\section*{The feed limit for ductile blade dicing: margin comments on the taper of the chip}

\paragraph{At the statement of the result.}
A blade of diameter $D$ and rim speed $v_s$ cuts to a depth $A$ at a feed $v_f$. Its rim carries $C$ active grits per unit area. Each grit lifts a chip whose cross-section is a triangle of thickness $h$ and base $rh$. The cut is called ductile when $h$ stays below a limit $d_c$ along the whole chip. For $A\ll D$ the greatest thickness $h_0$ and the feed limit $v_0$ are
\begin{equation}\label{eq:result}
h_0=\left[\frac{6v_f}{Crv_s}\sqrt{\frac{A}{D}}\right]^{1/2},
\qquad
v_f<v_0=\frac{Crv_sd_c^2}{6}\sqrt{\frac{D}{A}} .
\end{equation}
The number 6 rests on the assumption that the chip thickens linearly from one end to the other. This linear taper is the assumption to be dropped.

\paragraph{At the premises that are kept.}
The rim is a cylinder of width $b$, and the side faces of the blade remove nothing. All active grits cut identical chips, measured before deformation, and all material leaves as such chips. The quantities $C$, $r$ and $d_c$ do not depend on $h$. The cut is steady: averaged over many grit passages, the cut front is a circular arc of radius $D/2$ that moves with the blade axis. We take $v_f\ll v_s$ and $h\ll D$, so that a grit travels along this arc at the speed $v_s$ relative to the work. The depth satisfies $A\le D/2$.

\paragraph{At the length of the chip.}
Measure the angle $\theta$ from the lowest point of the blade towards the uncut material. A point of the front lies at the height $z=(D/2)(1-\cos\theta)=D\sin^2(\theta/2)$ above the bottom of the cut. With $\epsilon=A/D$, the front meets the top face at the angle $\theta_m$ and has the length $l$, where
\begin{equation}\label{eq:geom}
\theta_m=2\arcsin\sqrt{\epsilon},
\qquad
\sin\theta_m=2\sqrt{\epsilon(1-\epsilon)},
\qquad
l=\frac{D\theta_m}{2}.
\end{equation}
Let $u=\theta/\theta_m$ mark the position along the chip. To leading order in $\epsilon$, which is the meaning of a shallow cut here, $\theta_m=2\sqrt{\epsilon}$, $l=\sqrt{AD}$ and $z=Au^2$.

\paragraph{At the volume of the chip, where the assumption enters.}
Write the thickness as $h=h_mf(u)$, with $f$ rising from $f(0)=0$ to $f(1)=1$. The cross-section has the area $rh^2/2$, so one chip has the volume
\begin{equation}\label{eq:volume}
V=\frac{r h_m^2\,l}{2}\,J,
\qquad
J=\int_0^1 f(u)^2\,du .
\end{equation}
The rim makes $Cbv_s$ chips per unit time, and the feed brings in the volume $Abv_f$ per unit time. The total balance $Cbv_sV=Abv_f$ gives
\begin{equation}\label{eq:total}
h_m^2=\frac{2Av_f}{Crv_s\,lJ}
\simeq\frac{2}{J}\,\frac{v_f}{Crv_s}\sqrt{\frac{A}{D}} ,
\end{equation}
the second form holding for a shallow cut. This balance fixes the product $h_m^2J$ and leaves the profile $f$ open. The linear taper $f=u$ makes the chip a pyramid, with $J=1/3$ and $2/J=6$. Then $h_m=h_0$, and the requirement $h_0<d_c$ completes the derivation of (\ref{eq:result}).

\paragraph{At the word ``steady'', which fixes the profile.}
A front that keeps its shape must lose material at each point as fast as the feed brings it there. Take an element of the front with the area $dS=b(D/2)\,d\theta$. Its normal makes the angle $\theta$ with the downward vertical, so the horizontal feed carries the volume $v_f\sin\theta\,dS$ through it per unit time. The element holds on average $C\,dS$ grits, and each of them removes the volume $v_s rh^2/2$ per unit time. Equating supply and removal gives the local balance
\begin{equation}\label{eq:local}
\frac{Crv_s}{2}\,h(\theta)^2=v_f\sin\theta ,
\qquad
h(\theta)=\left[\frac{2v_f\sin\theta}{Crv_s}\right]^{1/2}.
\end{equation}
The supply summed over the front is $v_fb(D/2)(1-\cos\theta_m)=Abv_f$, so (\ref{eq:local}) contains the total balance. It also determines the profile, which no longer has to be assumed. For a shallow cut $f=\sqrt{u}$: the area of the cross-section grows linearly along the chip, and the thickness grows as a square root.

\paragraph{At the linear taper, put into the local balance.}
For a shallow cut with $h=h_0u$, the ratio of removal to supply is
\begin{equation}\label{eq:mismatch}
\frac{Crv_s\,h_0^2u^2/2}{2v_f\sqrt{\epsilon}\,u}=\frac{3u}{2}.
\end{equation}
The pyramid removes too little for $u<2/3$ and too much for $u>2/3$. The two errors cancel in the total, but they would change the shape of the front. The linear taper is therefore incompatible with a steady front under the other premises, and it overstates the thickness at the top of the cut, where the ductile limit is applied.

\paragraph{At the spacing of successive grits.}
If grits follow one another in a track at the spacing $L$, the blade advances by $v_fL/v_s$ between two of them. The normal component of this advance is the chip thickness,
\begin{equation}\label{eq:spacing}
h=\frac{v_fL}{v_s}\sin\theta .
\end{equation}
A constant $L$ would give the linear taper in a shallow cut. The triangular chip, however, has the mean width $rh/2$, and a strip of rim with this width holds one active grit in the length $L=2/(Crh)$. A thinner chip is narrower, so fewer grits share its strip and $L$ is longer. Inserting this $L$ into (\ref{eq:spacing}) returns (\ref{eq:local}).

\paragraph{At the corrected limit.}
Since $\theta_m\le\pi/2$, the thickness (\ref{eq:local}) is greatest at the top face. Call this value $h_1$. With (\ref{eq:geom}), the value and the feed limit from $h_1<d_c$ are
\begin{equation}\label{eq:corrected}
h_1=\left[\frac{4v_f\sqrt{\epsilon(1-\epsilon)}}{Crv_s}\right]^{1/2},
\qquad
v_f<v_1=\frac{Crv_sd_c^2}{4\sqrt{\epsilon(1-\epsilon)}} .
\end{equation}
The same follows from the first form of (\ref{eq:total}), because the profile (\ref{eq:local}) has $J=\tan(\theta_m/2)/\theta_m$. This tends to $1/2$ for a shallow cut, so that 4 takes the place of 6. Division by (\ref{eq:result}) gives
\begin{equation}\label{eq:ratio}
\frac{v_1}{v_0}=\frac{3}{2\sqrt{1-\epsilon}}
=\frac32\left[1+\frac{\epsilon}{2}+O(\epsilon^2)\right],
\qquad
\frac{h_1}{h_0}=\sqrt{\frac23}\,(1-\epsilon)^{1/4}.
\end{equation}
The first correction is thus a factor $3/2$ in the feed, and it persists as $A/D\to0$. At this order the dependence on $C$, $r$, $v_s$, $d_c$ and $D/A$ is unchanged. Since $v_1>v_0$, the bound (\ref{eq:result}) remains sufficient for a ductile cut under the premises kept, but it is not necessary.

\paragraph{At feeds above the limit.}
The front then satisfies $h<d_c$ from the bottom up to some height. In a shallow cut the linear taper reaches $d_c$ at $u^2=v_0/v_f$, and the profile (\ref{eq:local}) reaches it at $u=3v_0/(2v_f)$. With $z=Au^2$, the respective heights for $v_f>3v_0/2$ are
\begin{equation}\label{eq:height}
z_0=A\,\frac{v_0}{v_f},
\qquad
z_1=A\left(\frac{3v_0}{2v_f}\right)^2 .
\end{equation}
They are equal at $v_f=9v_0/4$. Above this feed the linear taper overstates the height of the ductile part of the front, although it understates the feed limit.

\paragraph{At the size of the correction for a glass wafer.}
A glass wafer of thickness 300~$\mu$m is cut through in one pass by a resin-bonded blade. The lowest point of the blade is level with the lower face, so $A$ equals the thickness. Blade and glass are represented by a model with the assumed parameters $D=$~56~mm, $v_s=$~60~m/s, $C=$~200~mm$^{-2}$, $r=$~10 and $d_c=$~50~nm. The numbers that follow are those of this model.

The depth is 0.536\,\% of the diameter, and the front spans 0.147~rad over a length of 4.10~mm. The linear taper gives $v_0=$~0.683~mm/s and the local balance gives $v_1=$~1.03~mm/s, a gain of 50.4\,\%. The factor $(1-\epsilon)^{-1/2}$ exceeds unity by 0.269\,\%, so less than a hundredth of the gain comes from terms beyond the factor $3/2$. At equal feed the greatest chip thickness falls by 18.5\,\%. By (\ref{eq:ratio}), these percentages depend on $A/D$ and are independent of the assumed $C$, $r$, $v_s$ and $d_c$.

A feed of 0.9~mm/s lies between the two limits. There $h_0=$~57.4~nm exceeds $d_c$, while $h_1=$~46.8~nm stays below it, so the correction reverses the verdict on the cut. A feed of 2~mm/s exceeds both limits and also $9v_0/4$. There (\ref{eq:height}) lowers the height of the ductile part of the front from 102~$\mu$m with the linear taper to 78.8~$\mu$m with the local balance.

Replacing the linear taper by the local balance (\ref{eq:local}) redistributes the same removed volume along the chip, as the plot of both profiles shows for the model wafer at the feed of 0.9~mm/s. The steady chip is thicker than the pyramid below $u\simeq2/3$ and thinner above it. The linear taper therefore crosses $d_c=$~50~nm and reaches 57.4~nm at the top face, while the steady profile ends at 46.8~nm and stays ductile along its whole length.

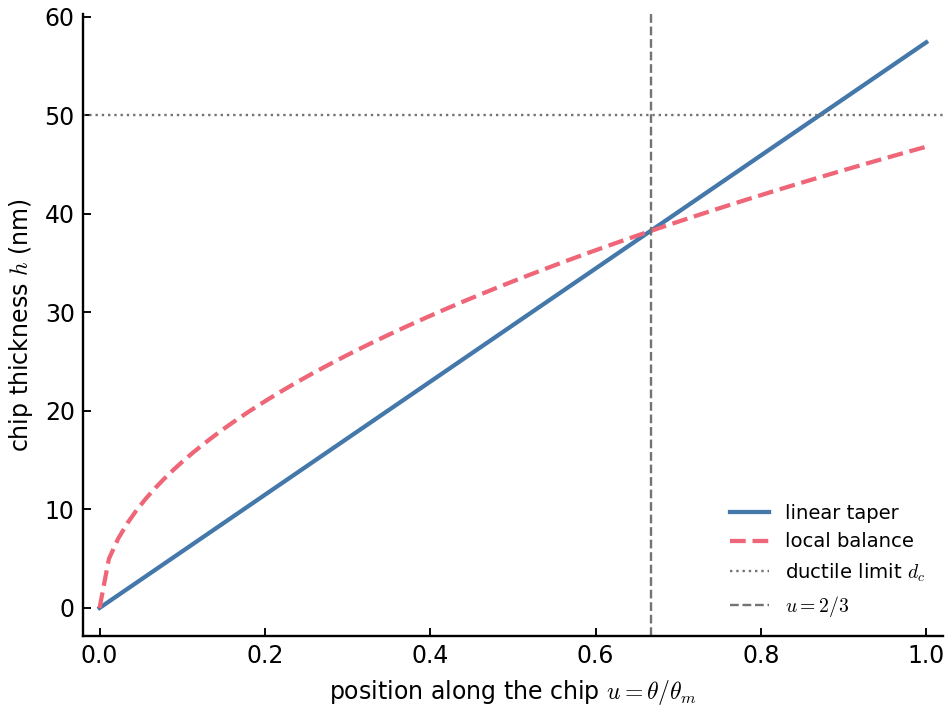

